# Yamaji angles of a body-centred layered metal: can I use the lattice constant $c$?

## Question

As a warm-up for overdoped Tl₂Ba₂CuO₆, I am working on a model: a body-centred tetragonal stack of conducting planes, which pass through the corners and the centres of the cells. All parameters are assumed. The cell has $a$ = 0.4 nm and $c$ = 2.3 nm. Each plane has a circular Fermi contour about the zone centre, with $k_F$ = 7 nm⁻¹, mass $m$ and $E_F=\hbar^2k_F^2/2m$. Adjacent planes are coupled by a hopping $-t$ that conserves in-plane momentum and is constant around the contour, with $t/E_F$ = 0.01.

At which field tilts do all cyclotron orbits have the same area, and what happens there to the velocity along the field? Can I just use $c$ as the period?

## Answer

No: you need the spacing of the planes, $d=c/2$. All numbers below belong to your model, not to the compound.

Take semiclassical motion without scattering, $\hbar\dot{\mathbf k}=-e\,\mathbf v\times\mathbf B$ with $\hbar\mathbf v=\nabla_k\varepsilon$, and tilt $\mathbf B$ by $\theta$ from $z$ towards $x$. An orbit of area $A$ is the section of the Fermi surface at fixed wave number $k_B$ along the field:

$$k_z=k_0-k_x\tan\theta,\qquad k_0=k_B/\cos\theta .$$

The area formulas are of first order in $t$, with the premises $t/E_F\ll1$ and $(t/E_F)\,k_Fd\tan\theta\ll1$.

### The wrong attempt

**This attempt is wrong.** It argues that the cell repeats after $c$, so that, with in-plane wave number $k_\parallel$,

$$\varepsilon=\frac{\hbar^2k_\parallel^2}{2m}-2t\cos k_zc,\qquad |k_z|\le\frac{\pi}{c}.\tag{W1}$$

Projected on the planes, the orbit at azimuth $\varphi$ obeys

$$k_\parallel^2=k_F^2+\frac{4mt}{\hbar^2}\cos(k_0c-k_Fc\tan\theta\cos\varphi).$$

The projected area is $A\cos\theta=\tfrac12\int_0^{2\pi}k_\parallel^2\,d\varphi$. Bessel's integral

$$\int_0^{2\pi}\cos(p-x\cos\varphi)\,d\varphi=2\pi J_0(x)\cos p\tag{1}$$

then gives

$$A\cos\theta=\pi k_F^2+\frac{4\pi mt}{\hbar^2}J_0(k_Fc\tan\theta)\cos k_0c.\tag{W2}$$

The areas would coincide at the zeros $j_n$ of $J_0$, first at $\theta$ = 8.5° (**wrong**).

### The symptom

Count the electrons. With spin, (W1) holds $k_F^2/(2\pi c)$ per unit volume. But each plane holds $k_F^2/2\pi$ per unit area, and there are two planes per length $c$. Half the electrons are missing.

The angle fails a direct check too. Keeping both planes of the cell gives the interlayer Hamiltonian

$$H_z=-t\begin{pmatrix}0&1+e^{-ik_zc}\\1+e^{ik_zc}&0\end{pmatrix},$$

with eigenvalues $\mp2t\cos(k_zc/2)$. Compute the $k_B=0$ orbits of these two branches numerically, without expanding in $t$. At the supposed equal-area angle, their difference in $A\cos\theta$ is still 67% of its value at $\theta=0$.

### The faulty line

It is (W1). The term $\cos k_zc$ describes hopping over a distance $c$, which skips the adjacent plane. The lattice contains the translation $(a/2,a/2,c/2)$, so a reciprocal vector $(0,0,G)$ needs $Gc/2$ to be a multiple of $2\pi$. The period along $k_z$ is therefore $4\pi/c=2\pi/d$.

### The mended derivation

The two branches of $H_z$ unfold into one band,

$$\varepsilon=\frac{\hbar^2k_\parallel^2}{2m}-2t\cos k_zd,\qquad |k_z|\le\frac{\pi}{d},$$

which holds the required density $k_F^2/(2\pi d)$. Applying (1) gives

$$A\cos\theta=\pi k_F^2+\frac{4\pi m\,t_{\rm eff}}{\hbar^2}\cos k_0d,\qquad t_{\rm eff}=tJ_0(k_Fd\tan\theta).\tag{2}$$

For the velocity, let $v_B$ be its component along the field and $v_\perp$ the speed across it. An arc $dl$ of the closed orbit takes the time $\hbar\,dl/(eBv_\perp)$. Raising the energy by $\delta\varepsilon$ moves the arc outward by $\delta\varepsilon/\hbar v_\perp$; raising $k_B$ at fixed energy moves it outward by $-v_B\,\delta k_B/v_\perp$. Hence

$$\frac{\partial A}{\partial\varepsilon}=\oint\frac{dl}{\hbar v_\perp},\qquad\frac{\partial A}{\partial k_B}=-\oint\frac{v_B\,dl}{v_\perp}.$$

With the cyclotron mass $m_c=(\hbar^2/2\pi)\,\partial A/\partial\varepsilon$, their ratio gives the time average

$$\langle v_B\rangle=-\frac{\hbar}{2\pi m_c}\frac{\partial A}{\partial k_B},\tag{3}$$

which vanishes on extremal orbits. Inserting (2) and the leading-order mass $m_c=m/\cos\theta$,

$$\langle v_B\rangle=\frac{2t_{\rm eff}\,d}{\hbar\cos\theta}\sin k_0d .$$

Where $t_{\rm eff}=0$, all orbits have equal area and zero mean velocity along the field, to first order in $t$. These are the Yamaji angles:

$$\boxed{k_Fd\tan\theta_n=j_n\simeq\pi\left(n-\tfrac14\right),\qquad d=c/2,\quad n=1,2,\dots}$$

The last form follows from $J_0(x)\simeq\sqrt{2/\pi x}\,\cos(x-\pi/4)$ at large $x$.

### The size of the error

The slip halves every $\tan\theta_n$:

| $n$ | $j_n$ | Wrong angle | Mended angle | Error | Mended, from $\pi(n-\frac14)$ |
|---|---|---|---|---|---|
| 1 | 2.405 | 8.5° | 16.6° | -8.1° | 16.3° |
| 2 | 5.520 | 18.9° | 34.4° | -15.5° | 34.3° |
| 3 | 8.654 | 28.3° | 47.1° | -18.8° | 47.0° |

At the wrong first angle, $t_{\rm eff}/t=J_0(j_1/2)$ = 0.67, which accounts for the leftover area difference. At the mended angle, the same numerical calculation leaves a fraction 2.9 × 10⁻⁵ in magnitude.

The ratio $t_{\rm eff}/t=J_0(k_Fd\tan\theta)$ is plotted against the tilt for $k_F$ = 7 nm⁻¹ and $d$ = 1.15 nm, together with the wrong factor $J_0(k_Fc\tan\theta)$ for $c$ = 2.3 nm. Each curve predicts equal areas where it crosses zero. The wrong curve first crosses at 8.5°, where the mended one still stands at 0.67; the mended curve crosses at the Yamaji angles 16.6°, 34.4° and 47.1°.

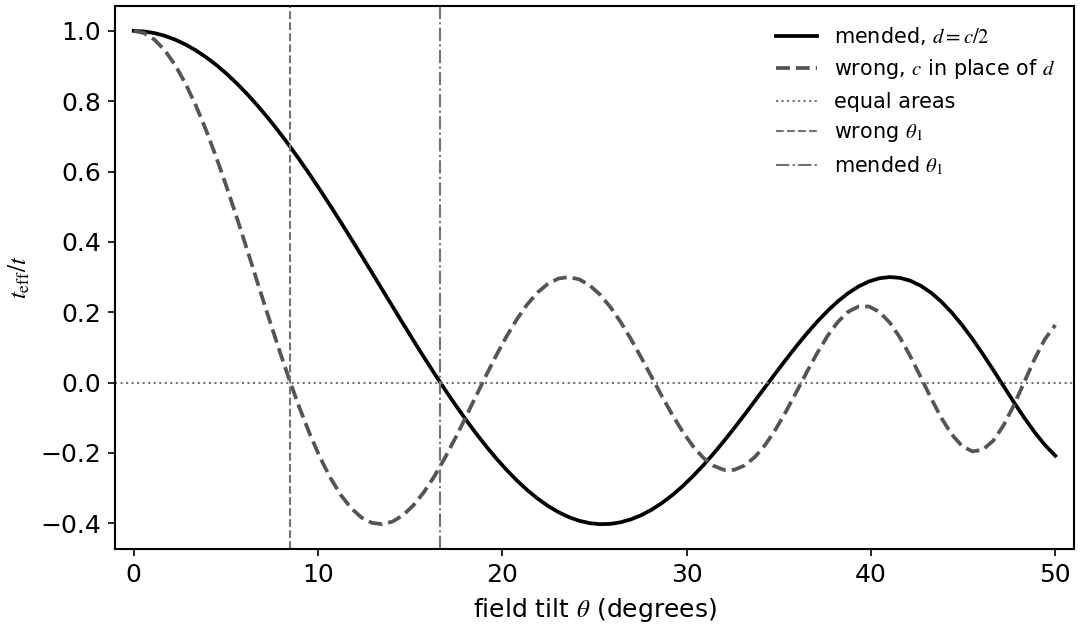

Used in reverse, the slip corrupts the carrier count. Reading the correct first angle with (W2) gives $k_F$ = 3.5 nm⁻¹, half the model's value. The number of electrons per plane and area $a^2$, which is $(k_Fa)^2/2\pi$, then comes out as 0.312 instead of 1.25: too small by a factor of 4.